## Interface states between silicon and its gate dielectric: the stretch-out from midgap to flat band

An n-type silicon substrate carries an SiO$_2$ layer (thickness $t_1$, permittivity $\varepsilon_1$), an HfO$_2$ layer ($t_2$, $\varepsilon_2$) and a metal gate. The following conventions hold throughout.

- $q>0$ is the elementary charge. Charges $Q$ and capacitances $C$ are per unit area, and $V_G$ is the gate voltage relative to the substrate.
- $\psi(x)$ is the electrostatic potential in the silicon relative to its neutral bulk, and $\psi_s$ is its value at the interface. Negative $\psi_s$ bends the bands upward.
- The donors, of density $N_D$, are uniform and fully ionised. Electrons obey Boltzmann statistics, and the hole charge is omitted.
- The two bands have equal effective densities of states $N_{\rm eff}$, so the intrinsic Fermi level is the middle of the gap and $n_i=N_{\rm eff}\,e^{-E_g/2kT}$.
- Trap energies $E$ are measured from midgap at the interface. $D_{it}(E)$ is the number of interface states per area and energy, each holding at most one electron. A state's energy is defined as the Fermi energy at which it is half occupied, which absorbs any degeneracy factor.
- The traps are in equilibrium with the silicon during the slow sweep of $V_G$, and their charge is frozen during the small, fast signal that measures the capacitance.

### Problem 1: The gate voltage of a two-layer stack

The silicon holds charge $Q_s$, the interface states hold $Q_{it}$, and a fixed charge $Q_f$ sits at the silicon surface. A further fixed sheet $Q_1$ lies between SiO$_2$ and HfO$_2$. Find $V_G$ as a function of $\psi_s$.

**Solution.** Let $\mathcal D$ be the electric displacement directed from gate to silicon. It vanishes in the neutral bulk. Gauss's law, applied from the bulk upward, gives

$$\mathcal D_1=-(Q_s+Q_{it}+Q_f),\qquad \mathcal D_2=\mathcal D_1-Q_1$$

in SiO$_2$ and HfO$_2$ respectively. The potential drop from gate to silicon surface is

$$V_{ox}=\frac{\mathcal D_1t_1}{\varepsilon_1}+\frac{\mathcal D_2t_2}{\varepsilon_2}
=-\frac{Q_s+Q_{it}+Q_f}{C_{ox}}-\frac{Q_1t_2}{\varepsilon_2},\qquad
\frac1{C_{ox}}=\frac{t_1}{\varepsilon_1}+\frac{t_2}{\varepsilon_2}.$$

The gate voltage is the sum of $V_{ox}$, $\psi_s$, the work-function difference divided by $q$, and the potential steps of any fixed dipole layers. All terms that do not depend on $\psi_s$ are collected in one constant $V_0$:

$$V_G=V_0+\psi_s-\frac{Q_s(\psi_s)+Q_{it}(\psi_s)}{C_{ox}}.\tag{1}$$

Fixed charges, fixed dipoles and the gate work function therefore shift the whole curve rigidly. They cancel in any difference of two gate voltages.

### Problem 2: The silicon charge at midgap

Find the band bending at which the Fermi level crosses midgap at the interface, and the silicon charge there.

**Solution.** The electron density is $n=N_De^{q\psi/kT}$. At the interface it also equals $n_ie^{F/kT}$, where $F$ is the Fermi energy measured from midgap at the interface. Equating the two gives

$$F=q(\phi_B+\psi_s),\qquad \phi_B=\frac{kT}{q}\,u_B,\qquad u_B=\ln\frac{N_D}{n_i}.\tag{2}$$

Flat band, $\psi_s=0$, has $F=q\phi_B$. Midgap, $F=0$, has $\psi_s=-\phi_B$.

For the charge, set $v=-q\psi/kT$, so that the space-charge density is $\rho=qN_D(1-e^{-v})$. With the field $\mathcal E=-d\psi/dx$ pointing into the silicon, Poisson's equation is $\varepsilon_s\,d\mathcal E/dx=\rho$. Multiplying by $\mathcal E$ and integrating from the bulk to the surface gives

$$\frac{\varepsilon_s\mathcal E_s^2}{2}=-\int_0^{\psi_s}\rho\,d\psi=kTN_D\,g(v_s),\qquad g(v)=e^{-v}+v-1.$$

Gauss's law gives $Q_s=-\varepsilon_s\mathcal E_s$. Its sign is that of $v_s$, because upward bending removes electrons and uncovers positive donors. Hence

$$Q_s=\operatorname{sgn}(v_s)\sqrt{2\varepsilon_skTN_D\,g(v_s)},\qquad
Q_{mg}=\sqrt{2\varepsilon_skTN_D\,(e^{-u_B}+u_B-1)}.\tag{3}$$

At flat band $Q_s=0$.

### Problem 3: Finding the two points on a capacitance curve

Show that the fast-signal capacitance identifies flat band and midgap even when traps are present, and give its value at both points.

**Solution.** During the fast signal $dQ_{it}=0$, so the gate charge changes by $dQ_G=-dQ_s$. With $C_s=-dQ_s/d\psi_s$, equation (1) gives $dV_G=d\psi_s\,(1+C_s/C_{ox})$, and therefore

$$\frac1C=\frac{d V_G}{dQ_G}=\frac1{C_{ox}}+\frac1{C_s(\psi_s)}.\tag{4}$$

The trap density does not appear. Differentiating (3) gives

$$C_s=\frac{\varepsilon_s}{\lambda}\,\frac{|1-e^{-v_s}|}{\sqrt{2g(v_s)}},\qquad \lambda=\sqrt{\frac{\varepsilon_skT}{q^2N_D}}.$$

A given capacitance must belong to a single band bending. The logarithmic derivative is

$$\frac{d\ln C_s}{dv}=\frac{g''}{g'}-\frac{g'}{2g}=-\frac{g'^2-2gg''}{2gg'},\qquad g'^2-2gg''=2e^{-v}(\sinh v-v).$$

Both $\sinh v-v$ and $g'=1-e^{-v}$ have the sign of $v$, while $g>0$ for $v\neq0$. The derivative is thus negative on both sides of flat band, and $C_s$ falls steadily as $v_s$ grows.

For $v_s\to0$, $g\to v_s^2/2$ and $1-e^{-v_s}\to v_s$. At midgap $e^{-u_B}=n_i/N_D$. The two values are

$$C_s^{fb}=\frac{\varepsilon_s}{\lambda},\qquad C_s^{mg}=\frac{\varepsilon_s\,q(N_D-n_i)}{Q_{mg}}.\tag{5}$$

Inserted in (4), they give two capacitances that mark flat band and midgap on a curve of the same stack, doping and temperature, measured with a signal too fast for the traps to follow. Traps change the gate voltages at which these capacitances occur.

### Problem 4: Donors and acceptors take up the same charge

A donor state is neutral when filled and positive when empty. An acceptor state is neutral when empty and negative when filled. Their densities are $D_d(E)$ and $D_a(E)$, with $D_{it}=D_d+D_a$. Find the change in $Q_{it}$ when the Fermi energy at the interface rises from $F_1$ to $F_2$.

**Solution.** With occupation $f(E-F)$, the trap charge is

$$Q_{it}(F)=q\int D_d\,(1-f)\,dE-q\int D_a\,f\,dE
=q\int D_d\,dE-q\int D_{it}(E)\,f(E-F)\,dE.$$

The first term on the right counts all donors and does not depend on $F$. It cancels in the difference:

$$Q_{it}(F_1)-Q_{it}(F_2)=q\,\Delta N,\qquad
\Delta N=\int D_{it}(E)\,[f(E-F_2)-f(E-F_1)]\,dE.\tag{6}$$

If the occupation is taken as a step, full below $F$ and empty above, the bracket is 1 between $F_1$ and $F_2$ and 0 elsewhere:

$$\Delta N=\int_{F_1}^{F_2}D_{it}(E)\,dE.\tag{7}$$

Each captured electron changes the charge by $-q$, whether it neutralises a donor or charges an acceptor.

### Problem 5: The stretch-out

Let $W=V_{FB}-V_{MG}$ be the gate-voltage interval between midgap and flat band. Find its increase over the trap-free value $W_0$. Then determine which end of the interval moves.

**Solution.** Equation (1) at the two points reads

$$V_{FB}=V_0-\frac{Q_{it}(q\phi_B)}{C_{ox}},\qquad
V_{MG}=V_0-\phi_B-\frac{Q_{mg}+Q_{it}(0)}{C_{ox}}.$$

Subtraction removes $V_0$:

$$W=\underbrace{\phi_B+\frac{Q_{mg}}{C_{ox}}}_{W_0}+\frac{Q_{it}(0)-Q_{it}(q\phi_B)}{C_{ox}}.$$

With (6) and (7), for $F_1=0$ and $F_2=q\phi_B$,

$$\boxed{\,W-W_0=\frac{q}{C_{ox}}\int_0^{q\phi_B}D_{it}(E)\,dE\,}\tag{8}$$

The interval widens by the same amount for donors, acceptors or any mixture. The premises are equilibrium of the traps with the slow sweep, step occupation, and equal doping, temperature and $C_{ox}$ for the two curves.

The position of the interval does depend on the type of state. Consider the states between $0$ and $q\phi_B$.

- If they are acceptors, they are empty and neutral at midgap. At flat band they carry $-q\Delta N$, which raises $V_{FB}$ by $q\Delta N/C_{ox}$ and leaves $V_{MG}$ in place.
- If they are donors, they are filled and neutral at flat band. At midgap they carry $+q\Delta N$, which lowers $V_{MG}$ by $q\Delta N/C_{ox}$ and leaves $V_{FB}$ in place.

The widening counts the electrons captured between the two points, which is a change of trap charge. It equals the magnitude of the whole trap charge at flat band if that charge is zero at midgap. This is the case when all states above midgap are acceptors and all states below are donors.

### Problem 6: Thermal smearing of the occupation

Replace the step by the Fermi function $f(E-F)=1/(e^{(E-F)/kT}+1)$. What density does the stretch-out then count?

**Solution.** The bracket in (6) is the integral of $\partial f/\partial F$ from $F_1$ to $F_2$. Exchanging the order of integration gives

$$\Delta N=\int_{F_1}^{F_2}\bar D(F)\,dF,\qquad
\bar D(F)=\int D_{it}(E)\,\frac{dE}{4kT\cosh^2[(E-F)/2kT]}.\tag{9}$$

The weight is even about $E=F$, has unit area, and has variance $\pi^2(kT)^2/3$. Equation (8) thus keeps its form, with $D_{it}$ replaced by its thermal average $\bar D$. For a density that is a quadratic polynomial at all energies, the Taylor series of $D_{it}$ about $F$ ends at second order, and

$$\bar D(F)=D_{it}(F)+\frac{\pi^2(kT)^2}{6}\,D_{it}''.\tag{10}$$

A density linear in $E$ has $\bar D=D_{it}$, and the step rule (7) then gives the same count as the Fermi function. A density curved upward gives a larger count than the step rule.

### Problem 7: n-type silicon under SiO$_2$ and HfO$_2$

The stack has 3 nm of HfO$_2$ on 0.8 nm of SiO$_2$, on silicon with $N_D=$ 10¹⁷ cm$^{-3}$ at 300 K. The relative permittivities are assumed to be 20 for the HfO$_2$ layer and 3.9 for the SiO$_2$ layer, and the effective density of states is assumed to be $N_{\rm eff}=$ 2.5 × 10¹⁹ cm$^{-3}$. For silicon, compiled values are a band gap of 1.12 eV (Wing 2021) and a static dielectric constant of 11.7 (Ioffe Institute), both at 300 K. The results below belong to this model.

(a) Find the trap-free interval and the two marking capacitances.

(b) In a made-up reading, these capacitances occur at $V_{MG}=$ −0.21 V and $V_{FB}=$ 0.31 V. How many electrons do the traps capture between the two points, and what is the mean trap density?

(c) Take the density to be $D_{it}=D_m(1+E^2/w^2)$ inside the gap and zero outside, with assumed $w=$ 0.3 eV. Find $D_m$ from the step rule and from the Fermi function.

**Solution (a).** The intrinsic density is $n_i=$ 9.78 × 10⁹ cm$^{-3}$. Between flat band and midgap the hole density at the interface does not exceed $n_i$, which is a fraction 9.8 × 10⁻⁸ of $N_D$. Equations (1) to (5) give the following values.

| Quantity | Value |
|---|---|
| $C_{ox}$ | 0.0249 F/m$^2$ |
| $\phi_B$ | 0.417 V |
| $Q_{mg}$ | 0.00114 C/m$^2$ |
| $Q_{mg}/C_{ox}$ | 0.0457 V |
| $W_0=\phi_B+Q_{mg}/C_{ox}$ | 0.463 V |
| $C$ at flat band | 0.00606 F/m$^2$ |
| $C$ at midgap | 0.00138 F/m$^2$ |

At flat band the Fermi level lies 0.143 eV below the conduction-band edge, so the energies swept from midgap all lie inside the gap.

**Solution (b).** The reading gives $W=$ 0.520 V, which exceeds $W_0$ by 0.0570 V. Equation (8) then gives

$$\Delta N=\frac{C_{ox}(W-W_0)}{q},$$

which is 8.87 × 10¹¹ cm$^{-2}$. Dividing by the swept energy $q\phi_B$ gives a mean density of 2.13 × 10¹² cm$^{-2}$ eV$^{-1}$. By (9), this is the mean of the thermally averaged density $\bar D$.

The same count follows for donors and for acceptors. If the states in the swept range are acceptors, they have raised $V_{FB}$ by 0.0570 V. If they are donors, they have lowered $V_{MG}$ by that amount. The interval $W$ alone does not distinguish the two cases.

Each curve with traps meets the trap-free curve at one end only, the acceptor curve at midgap (left) and the donor curve at flat band (right). Plotted is $V_G-V_0$ from (1) against the Fermi energy $F$ at the interface, for the same stack with $N_D=$ 10¹⁷ cm$^{-3}$ at 300 K. The occupation is a step, the mean density of 2.13 × 10¹² cm$^{-2}$ eV$^{-1}$ is spread uniformly over the swept energies, and states outside them are left out.

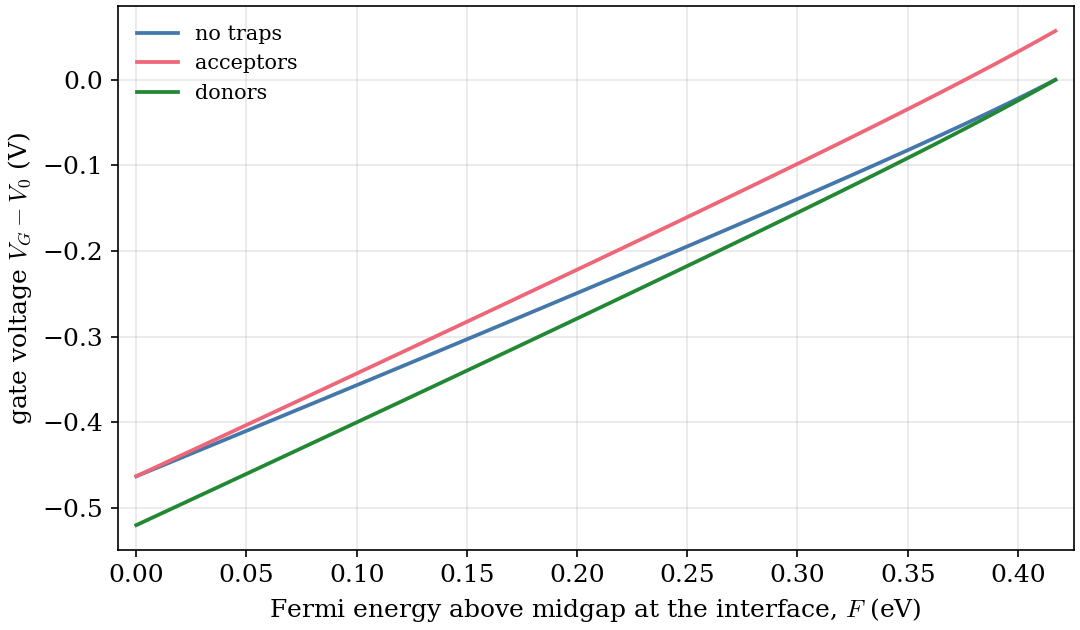

**Solution (c).** The step rule gives

$$\Delta N=D_m\left[q\phi_B+\frac{(q\phi_B)^3}{3w^2}\right],$$

and hence $D_m=$ 1.29 × 10¹² cm$^{-2}$ eV$^{-1}$. Numerical integration of (6) over the gap with the Fermi function gives a count larger by 1.4 % for the same $D_m$. The reading fixes $\Delta N$, so the Fermi function lowers the result to $D_m=$ 1.27 × 10¹² cm$^{-2}$ eV$^{-1}$.